Response of Li⁺ in a two-Gaussian basis: uniform scaling and the virial theorem

Model and conventions

Atomic units are used: energies in hartree, lengths in bohr, Gaussian exponents in bohr⁻². The Hamiltonian is nonrelativistic, with point nuclei at rest. T is the expectation value of the electronic kinetic energy. V is that of all Coulomb terms, including the nuclear repulsion when there are two nuclei. The energy is E = T + V.

Li⁺, with nuclear charge Z = 3, is described by a restricted Hartree-Fock determinant with both electrons in the normalised orbital

φ = (g_a + t g_b)/√N,   g_a = (2a/π)^(3/4) exp(−ar²),

where g_b is defined like g_a, b > a, and the mixing coefficient is varied over t ≥ 0. The assumed starting exponents are a = 1 and b = 8. All numerical results belong to this model. "Rescaling by η" means multiplying both exponents by η² at fixed t. The reference state is the state of lowest energy with respect to both t and η at the given ratio b/a.

Question

1. Derive the dependence of the energy on η, the best scale and the energy gained by rescaling. Derive the condition that a scale-optimised basis satisfies in a diatomic molecule.

2. Find the reference state of Li⁺.

3. Make each of the following changes separately to the reference state. Predict the sign and size of the response by reasoning, then calculate it.

(a) Both exponents are multiplied by k = 2, or divided by k.
(b) The nuclear charge is changed to 4 (Be²⁺) or to 1 (H⁻).
(c) The repulsion between the electrons is switched off.
(d) The tight Gaussian g_b is deleted.
(e) A proton carrying no basis function is held at a distance R from the nucleus.

Solution

1. The scaling law

For a normalised n-electron function Ψ, the function

Ψ_η(r₁, …, r_n) = η^(3n/2) Ψ(ηr₁, …, ηr_n)

is also normalised. A Gaussian exp(−a|r − A|²) turns into exp(−η²a|r − A/η|²). The exponents are therefore multiplied by η² and the position vectors of the centres are divided by η, so η > 1 is a contraction. Let the nuclei move with the centres. On substituting r′ = ηr in the integrals, each Laplacian supplies a factor η² and each inverse distance a factor η:

E(η) = η²T + ηV.   (1)

Here T and V belong to the unscaled function. For an atom with its nucleus at the origin nothing moves, and (1) is a variational energy for one fixed Hamiltonian. Completing the square gives

E(η) = T[η + V/(2T)]² − V²/(4T).

For V < 0, the best scale η*, the lowest energy E* and the drop D = E(1) − E* are

η* = −V/(2T),   E* = −V²/(4T),   D = (2T + V)²/(4T).   (2)

At the minimum the kinetic energy is η*²T = −E* and the potential energy is η*V = 2E*. The rescaled function thus obeys the virial relation −V/T = 2. Since η* − 1 = −(2T + V)/(2T), a negative value of 2T + V calls for contraction and a positive value for expansion.

In a diatomic molecule the distance R must stay fixed while η varies. Let the basis centres be attached to the nuclei, and let T₁(s) and V₁(s) be the energies of the unscaled, normalised function at internuclear distance s. The scaled function has its centres a distance R apart if it is made from the unscaled one at s = ηR. Hence

E(η, R) = η²T₁(ηR) + ηV₁(ηR).

With primes denoting derivatives with respect to s,

η ∂E/∂η = 2η²T₁ + ηV₁ + R(η³T₁′ + η²V₁′) = 2T + V + R ∂E/∂R,

where T = η²T₁ and V = ηV₁ now belong to the scaled function. If η is optimised at every R, the left side vanishes. The dependence of the optimal η on R then makes no contribution to the total derivative dE/dR, and

2T + V + R dE/dR = 0.   (3)

The same argument covers coefficients that are optimised along with η, because the energy is stationary in them too. The size and quality of the basis did not enter the derivation of (2) or (3).

2. The reference state

The overlap of the two Gaussians is S = [2√(ab)/(a + b)]^(3/2), and N = 1 + 2tS + t². The orbital density is a sum of three normalised Gaussian clouds:

φ² = Σ w_i (p_i/π)^(3/2) exp(−p_i r²),
(p₁, p₂, p₃) = (2a, a + b, 2b),
(w₁, w₂, w₃) = (1, 2tS, t²)/N.   (4)

The weights are non-negative and add up to 1. A unit cloud of exponent p produces the potential erf(√p r)/r, which equals 2√(p/π) at the origin. Two concentric unit clouds of exponents p and q repel with the energy 2√[pq/(π(p + q))]. The kinetic matrix element between g_a and g_b is 3abS/(a + b). Write U for the mean value of 1/r of one electron and J for the repulsion of the two electrons. Then

T = 3a w₁ + [6ab/(a + b)] w₂ + 3b w₃,
U = (2/√π) Σ w_i √p_i,
J = (2/√π) Σ_i Σ_j w_i w_j √[p_i p_j/(p_i + p_j)],
V = −2ZU + J.   (5)

The weights depend on t and b/a, which rescaling leaves unchanged. So T scales as η², while U and J scale as η, in agreement with (1).

At the starting exponents, minimising E over t gives

t = 0.457,   T = 6.2736,   V = -13.1849,   E = -6.9113.

Here 2T + V = −0.638, so optimising the coefficient has not enforced the virial relation. The negative sign calls for contraction, and (2) gives η* = 1.0508 and D = 0.0162 hartree.

After this rescaling t is no longer optimal. Because (2) gives the best energy for each t, the joint minimum is found by minimising −V²/(4T) over t. The result is t₀ = 0.309 with a scale of 1.1881 relative to the starting basis. The reference state has

a₀ = 1.412,   b₀ = 11.29,
T₀ = 6.9747,   U₀ = 2.5984,   J₀ = 1.6408,
V₀ = −2T₀,   E₀ = −T₀ = -6.9747.

The total gain over the starting basis is 0.0633 hartree. It exceeds D, which is a lower bound on the gain when t is free to follow. From here on η is measured from the reference state.

3(a). Both exponents multiplied or divided by k

Prediction. Inserting V₀ = −2T₀ in (1) gives, at fixed t,

E(η) − E₀ = T₀(η − 1)²,   −V/T = 2/η.   (6)

The energy rises for either change. Multiplying the exponents by k means η = √k and lowers −V/T below 2. Dividing them by k means η = 1/√k and raises −V/T above 2. The two rises are in the ratio

(√k − 1)²/(1 − 1/√k)² = k,

so the basis that is too tight costs k times as much as the one that is too diffuse.

Now let t respond. The rise can become smaller, but the energy cannot fall below E₀, which is the minimum over all t and η at this ratio b/a. At the reference state ∂V/∂t = −∂T/∂t, because E is stationary in t. After rescaling, the slope at t₀ is therefore

∂E/∂t = η(η − 1)(∂T/∂t)₀.

From (5), (∂T/∂t)₀ = 12.2, which is positive. A basis that is too tight should thus shift weight away from g_b, lowering t, and one that is too diffuse should raise t.

Calculation. The columns after the prediction come from (5) at the changed exponents.

Factor | Rise from (6) | Rise at fixed t | −V/T at fixed t | Re-optimised t | Rise with that t
k | 1.1967 | 1.1967 | 1.414 | 0.145 | 0.5495
1/k | 0.5983 | 0.5983 | 2.828 | 0.694 | 0.1971

The coefficient moves in the predicted direction in both cases, and the relaxed rises lie between zero and the values from (6).

3(b) and 3(c). A changed nuclear charge, and no electron repulsion

Prediction. Each of these changes adds to the Hamiltonian a Coulomb term that scales as η. With the orbital frozen, T stays at T₀ and V becomes V₀ + δV, so that 2T + V = δV. Equation (2) gives

η* = 1 − δV/(2T₀),   D = δV²/(4T₀),   E* = E₀ + δV − D.   (7)

An added attraction contracts the orbital and an added repulsion expands it. Rescaling lowers the energy in both cases, by an amount quadratic in δV.

For a change of nuclear charge by ΔZ, δV = −2ΔZ U₀. Then

η* = 1 + ΔZ U₀/T₀,   D = (ΔZ)² U₀²/T₀.

Be²⁺ (ΔZ = 1) should contract and H⁻ (ΔZ = −2) should expand, and the drop for H⁻ should be four times that for Be²⁺.

Define the screening constant σ = J₀/(2U₀) = 0.316. The virial relation of the reference state reads T₀ = (Z − σ)U₀, so

η* = (Z + ΔZ − σ)/(Z − σ).

The condition V < 0 of (2) becomes Z + ΔZ > σ, which both ions satisfy.

Switching off the repulsion gives δV = −J₀ = −2σU₀. At fixed t this acts like an increase of the nuclear charge by σ. The orbital should contract, and the drop should be σ² = 0.0997 times that for Be²⁺.

Calculation. The direct values come from minimising the energy built from (5) numerically over a common factor of the two exponents, with t = t₀. The last line is the further gain when t and the scale are optimised together.

Quantity | Be²⁺ | H⁻ | Li⁺ without repulsion
δV | -5.1967 | 10.3934 | -1.6408
η* from (7) | 1.3725 | 0.2549 | 1.1176
η*, direct | 1.3725 | 0.2549 | 1.1176
D from (7) | 0.9680 | 3.8720 | 0.0965
D, direct | 0.9680 | 3.8720 | 0.0965
E* | -13.1394 | -0.4532 | -8.7120
Further gain | 7.8 × 10⁻⁴ | 0.0022 | 0.0076

In all three cases the rescaling recovers more energy than the subsequent adjustment of t.

Each parabola E(η) = η²T₀ + η(V₀ + δV), drawn at fixed t = 0.309 and b/a = 8, has its minimum where it crosses the curve E = −T = −η²T₀, on which the virial relation holds. For Li⁺ this happens at η = 1, while the minimum moves in to η* = 0.2549 for H⁻ and out to 1.1176 without repulsion and 1.3725 for Be²⁺. The drop D is the height of each parabola at the frozen orbital, η = 1, above its minimum.

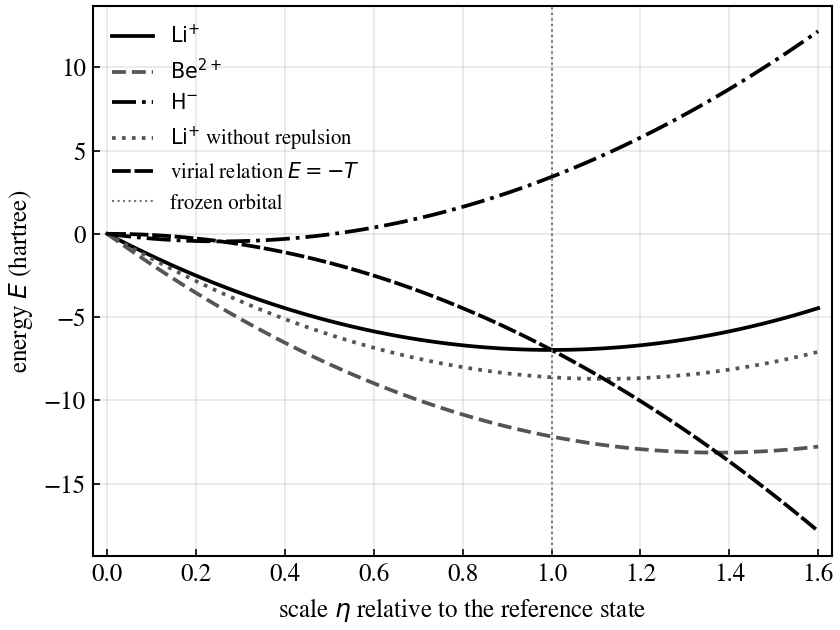

3(d). The tight Gaussian deleted

Prediction. A single Gaussian is the member t = 0 of the family over which the reference state was optimised. Its energy after rescaling therefore cannot lie below E₀. By (2) the rescaled function again has T = −E and V = 2E. If the energy rises by ΔE, the kinetic energy must fall by ΔE and the potential energy must rise by 2ΔE, with −V/T returning to 2.

Calculation. For t = 0, (5) reduces to

T = 3a,   V = −2(2√2 Z − 1)√(a/π).

Equation (2) gives the best exponent a* = η*²a and the energy:

a* = (2√2 Z − 1)²/(9π),   E* = −(2√2 Z − 1)²/(3π).   (8)

Immediately after the deletion, with a = a₀, the energy is -5.8003 hartree and 2T + V = −1.57. The remaining Gaussian must contract. Rescaling by η* = 1.1848 gains D = 0.145 hartree and leads to a* = 1.982 and E* = -5.9449 hartree.

The energy lies ΔE = 1.0297 hartree above E₀, and the kinetic energy has fallen from 6.9747 to 5.9449 hartree. Both states have −V/T = 2. This ratio tests whether the scale is optimal and does not measure the error of the basis.

3(e). A proton at distance R

Prediction. Keep t = t₀, leave both Gaussians on the lithium nucleus and optimise η at fixed R. With the weights and exponents (4) of the reference state, define

G(x) = Σ w_i erf(√p_i x),
Q(x) = dG/dx = (2/√π) Σ w_i √p_i exp(−p_i x²).

G rises from 0 towards 1, and Q is positive and falls from Q(0) = U₀ towards 0. Each electron of the rescaled orbital has the energy −G(ηR)/R in the field of the proton, and the two nuclei repel with Z/R. Thus

T = η²T₀,   V = −2ηT₀ + [Z − 2G(ηR)]/R.   (9)

Setting ∂E/∂η = 0 gives

T₀(η − 1) = Q(ηR).   (10)

The left side increases with η and the right side decreases, so there is a single solution. It satisfies

0 < η − 1 < Q(R)/T₀.

The orbital should contract, by an amount that vanishes at large R with the Gaussian tail of Q. For R → 0, (10) gives η = 1 + U₀/T₀, the result for Be²⁺ in 3(b).

Combining (9) and (10),

2T + V = 2ηQ(ηR) + [Z − 2G(ηR)]/R.   (11)

Differentiating T + V from (9) with respect to R at fixed η shows that the right side of (11) is −R ∂E/∂R, as (3) requires. Since Q > 0 and G < 1, it exceeds (Z − 2)/R. So 2T + V should be positive although the scale is optimal, and the force on the proton should be repulsive. At large R, 2T + V approaches (Z − 2)/R, the Coulomb energy of the proton and the net charge of the ion.

Calculation. The scale comes from (10), and 2T + V from (9). The derivative dE/dR is a central difference with displacements of ±0.0001 bohr, with the energy minimised over η anew at each distance.

R | Bound Q(R)/T₀ | η − 1 | 2T + V | −R dE/dR | (Z − 2)/R
0.5 | 0.101 | 0.0871 | 3.8869 | 3.8869 | 2.0000
1 | 0.0115 | 0.0108 | 1.1758 | 1.1758 | 1.0000
2 | 2.41 × 10⁻⁶ | 2.41 × 10⁻⁶ | 0.5000 | 0.5000 | 0.5000

Relation (3) holds at each distance, although the basis has no function on the proton and the orbital remains spherical.

The atomic formula (2), applied to the unscaled orbital at R = 2 bohr, would give η* = 0.9642. This is an expansion, whereas the optimum at fixed R is a contraction. The signs differ because the scaling behind (2) also carries the proton out to R/η* and so lowers its repulsion from the ion. At fixed R the quantity that determines the direction of rescaling is 2T + V + R ∂E/∂R.